Wavelength and intensity from the Kramers–Henneberger frame of hydrogen

Problem

A hydrogen atom lies in a field E(t) = E₀ cos(ωt) ẑ of unknown amplitude and frequency. Take a nonrelativistic, spinless electron (mass m, charge q = −e), a proton fixed at the origin, the dipole approximation and SI units. In the velocity gauge,

H_V = (p − qA)²/(2m) + V(r), V(r) = −κ/|r|, κ = e²/(4πε₀),

with A = −(E₀/ω) sin(ωt) ẑ, so that E = −dA/dt. The Kramers–Henneberger (KH) state is ψ_KH = Uψ_V, where

U = exp(iα·p/ħ) exp(iχ),
α(t) = −(q/m) ∫A dt, χ(t) = [q²/(2mħ)] ∫A² dt,

and α has zero cycle mean. Let Ω be the cycle mean of dχ/dt, and −W(z) the cycle-averaged KH potential energy on the polarization axis.

These results of a calculation are made up for the exercise and rounded. Their standard errors are independent; the positions carry none.

Ω = 9.08 ± 0.05 rad/fs
W₁ = 1.74 ± 0.01 eV at z₁ = 1.2 nm
W₂ = 0.80 ± 0.01 eV at z₂ = 2 nm

(a) Derive the KH Hamiltonian. (b) Infer the wavelength λ and intensity I from Ω and W₁. (c) Propagate the errors. (d) Check the result against W₂.

Solution

(a) Since dα/dt = −qA/m,

H_V = p²/(2m) + (dα/dt)·p + ħ dχ/dt + V(r).

The exponents of U at different times commute, so

iħ(dU/dt)U† = −(dα/dt)·p − ħ dχ/dt.

U commutes with p and translates position: UrU† = r + α. Hence

H_KH = UH_V U† + iħ(dU/dt)U† = p²/(2m) + V(r + α(t)).

(b) Integrating A and averaging q²A²/(2m) give the displacement and the removed mean energy Uₚ:

α = α₀ cos(ωt) ẑ, α₀ = eE₀/(mω²),
Uₚ = ħΩ = e²E₀²/(4mω²).

In this frame the proton sits at −α. For 0 < z ≤ α₀ it reaches the point z and the average diverges, so a finite W requires z > α₀. With φ = ωt and s = tan(φ/2),

W(z) = (κ/2π) ∫₀^(2π) dφ/(z + α₀ cos φ)
= (2κ/π) ∫₀^∞ ds/[z + α₀ + (z − α₀)s²]
= κ/√(z² − α₀²).

Because W₁ > κ/z₁, there is one positive solution:

α₀ = √(z₁² − κ²/W₁²) = 0.869 nm.

The phase rate gives Uₚ = 5.98 eV. The relations Uₚ = mω²α₀²/4 = eE₀α₀/4 then yield

ω = (2/α₀)√(Uₚ/m) = 2.36 × 10¹⁵ rad/s,
E₀ = 4Uₚ/(eα₀) = 2.75 × 10¹⁰ V/m,
λ = 2πc/ω = 798 nm,
I = cε₀E₀²/2 = 1.00 × 10¹⁴ W/cm².

(c) Work to first order, with w = δW₁/W₁ and u = δΩ/Ω. Differentiating α₀² = z₁² − κ²/W₁² gives

δα₀/α₀ = gw, g = z₁²/α₀² − 1 = 0.907.

Since λ ∝ α₀/√Ω and I ∝ Ω²/α₀²,

δλ/λ = gw − u/2, δI/I = 2u − 2gw.

The relative standard errors are σ_w = 0.57 % and σ_u = 0.55 %. Independent contributions add in quadrature:

σ_λ/λ = √(g²σ_w² + σ_u²/4) = 0.59 %,
σ_I/I = 2√(g²σ_w² + σ_u²) = 1.5 %.

Thus σ_λ = 5 nm and σ_I = 1.5 × 10¹² W/cm². Each datum moves λ and I in opposite directions, and their correlation coefficient is

−(2g²σ_w² + σ_u²)/[(σ_λ/λ)(σ_I/I)] = −0.95.

(d) The inferred α₀ predicts W(z₂) = 0.799 eV, within the standard error of W₂. At z₂ the factor g rises to 4.3, so W₂ alone would fix α₀ to 5.4 %, against 0.52 % from W₁.

Why does the nearer point fix α₀ so much better? The plot shows W(z) for the inferred α₀ = 0.869 nm, together with the two data and the bare Coulomb value κ/z. Only the gap between the curves carries information on α₀, and it shrinks from 0.54 eV at z₁ to 0.08 eV at z₂, while the standard error stays at 0.01 eV.

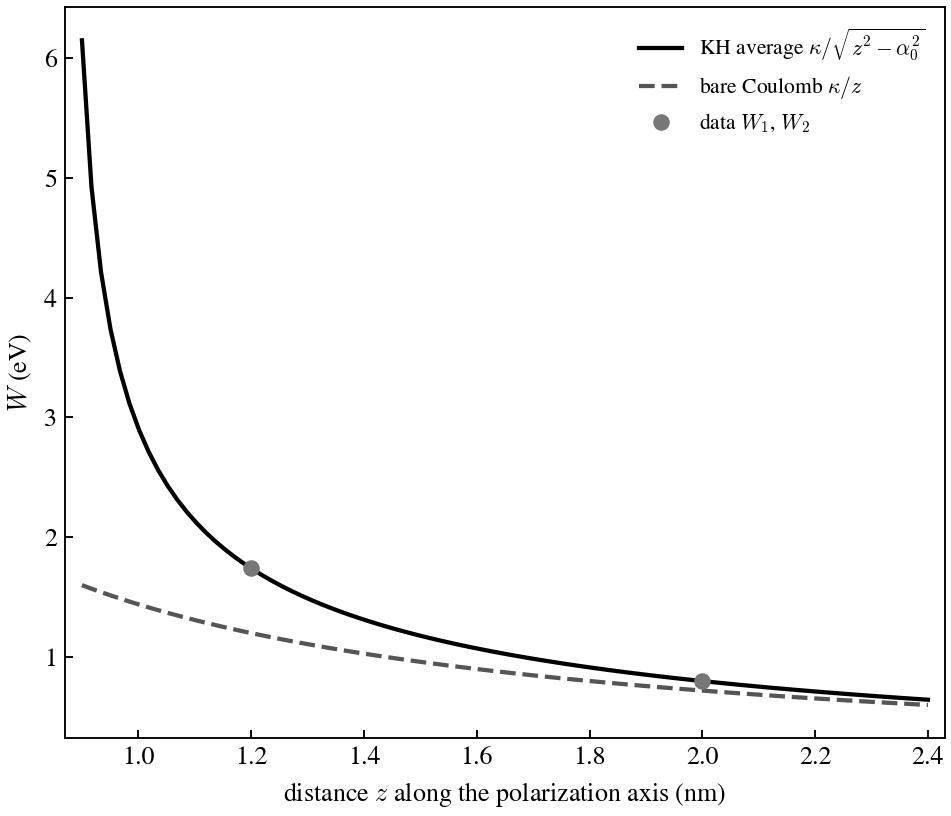

The data were generated with λ = 800 nm and I = 1 × 10¹⁴ W/cm². Both lie within one standard error of the inferred values.